# Choosing the Delaunay diagonal in an oxide between two lines

## Problem

In a cross-section of a model SiO₂ dielectric between two parallel metal lines, $x$ points from one line to the other. The potential $u$ is given at four nodes:

| Node | $x$ (nm) | $y$ (nm) | $u$ (V) |
|---|---|---|---|
| A | 10 | 50 | 0.10 |
| B | 38 | 34 | 0.45 |
| C | 80 | 50 | 0.75 |
| D | 59 | 62 | 0.65 |

The relative permittivity is uniform, with the assumed value $\varepsilon_r=$ 3.9. The convex quadrilateral ABCD can be split along AC or BD, and $u$ is interpolated linearly on each triangle. Find the Delaunay diagonal and, for both splits, the field energy per unit line length,

$$W=\tfrac12\varepsilon_0\varepsilon_r J,\qquad J=\int|\nabla u|^2\,dx\,dy .$$

Then show that a Delaunay triangulation minimises $J$ for any finite planar node set, not all collinear, with fixed nodal values.

## Solution

**Geometry.** The diagonals cross at O = (50, 50) nm. The distances from O to A, B, C, D are $a=$ 40 nm, $b=$ 20 nm, $c=$ 30 nm and $d=$ 15 nm. The angle $\theta=\angle AOB$ has $\sin\theta=$ 0.800 and $\cos\theta=$ 0.600.

**One formula for both splits.** Cut the quadrilateral into four triangles meeting at O, and let $s$ be the value at O. Triangle OAB contributes

$$\frac{1}{2\sin\theta}\Big[\frac ba(u_A-s)^2+\frac ab(u_B-s)^2-2(u_A-s)(u_B-s)\cos\theta\Big].$$

The other three follow by relabelling, with $\cos\theta$ changing sign in OBC and ODA. Adding them and completing squares gives

$$J(s)=\frac{1}{2\sin\theta}\Big\{K+(a+c)(b+d)\Big[\frac{(s-s_{AC})^2}{ac}+\frac{(s-s_{BD})^2}{bd}\Big]\Big\},$$

$$K=\frac{b+d}{a+c}(u_A-u_C)^2+\frac{a+c}{b+d}(u_B-u_D)^2-2\cos\theta\,(u_A-u_C)(u_B-u_D),$$

$$s_{AC}=\frac{cu_A+au_C}{a+c},\qquad s_{BD}=\frac{du_B+bu_D}{b+d}.$$

Splitting along AC makes $u$ linear on AC, so $s=s_{AC}$; splitting along BD gives $s=s_{BD}$. Hence

$$J_{AC}-J_{BD}=\frac{(a+c)(b+d)}{2\sin\theta}\,\frac{ac-bd}{abcd}\,(s_{AC}-s_{BD})^2. \tag{1}$$

**Delaunay test.** By the intersecting-chords theorem, line BO meets circle ABC again at distance $ac/b=$ 60 nm beyond O. Since $d$ is smaller, D lies inside the circle, and AC is not Delaunay. Likewise, line AO meets circle ABD at $bd/a=$ 7.50 nm beyond O. Since $c$ is larger, C lies outside, and **BD is the Delaunay diagonal**.

**Energies.** Here $s_{AC}=$ 0.471 V, $s_{BD}=$ 0.564 V and $K=$ 0.135 V².

| Split | $J$ (V²) | $W$ (J/m) |
|---|---|---|
| AC | 0.129 | 2.22 × 10⁻¹² |
| BD | 0.0955 | 1.65 × 10⁻¹² |

The flip from AC to BD lowers $W$ by 5.70 × 10⁻¹³ J/m.

**Any node set.** Start from any triangulation of the convex hull that uses all nodes.

1. Suppose AC is shared by triangles ABC and ACD, with D inside circle ABC. Then BD crosses AC and $ac>bd$. By (1), flipping AC to BD cannot raise $J$.
2. For the auxiliary nodal values $x^2+y^2$, $s_{AC}-s_{BD}=ac-bd>0$. Their $J$ therefore falls strictly at each such flip, so no triangulation recurs. There are finitely many triangulations, so the flips end.
3. Every interior edge then passes the circle test, and by Delaunay's lemma the triangulation is Delaunay.
4. If cocircular nodes allow several Delaunay triangulations, flips with $ac=bd$ connect them and leave $J$ unchanged.

Thus every Delaunay triangulation attains the minimum of $J$, whatever the nodal values.

$J$ for the two splits of the quadrilateral ABCD is plotted against the nodal value $u_D$, with the node positions of the problem and $u_A=$ 0.10 V, $u_B=$ 0.45 V and $u_C=$ 0.75 V held fixed. The curve for the Delaunay diagonal BD lies below the one for AC everywhere except at $u_D=$ 0.487 V, where $s_{AC}=s_{BD}$ and the two touch.

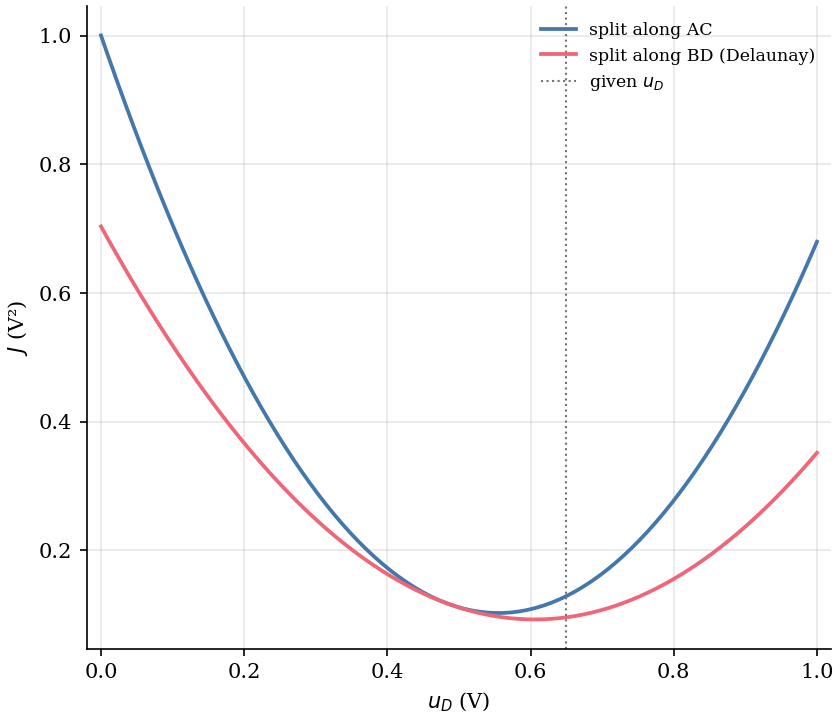

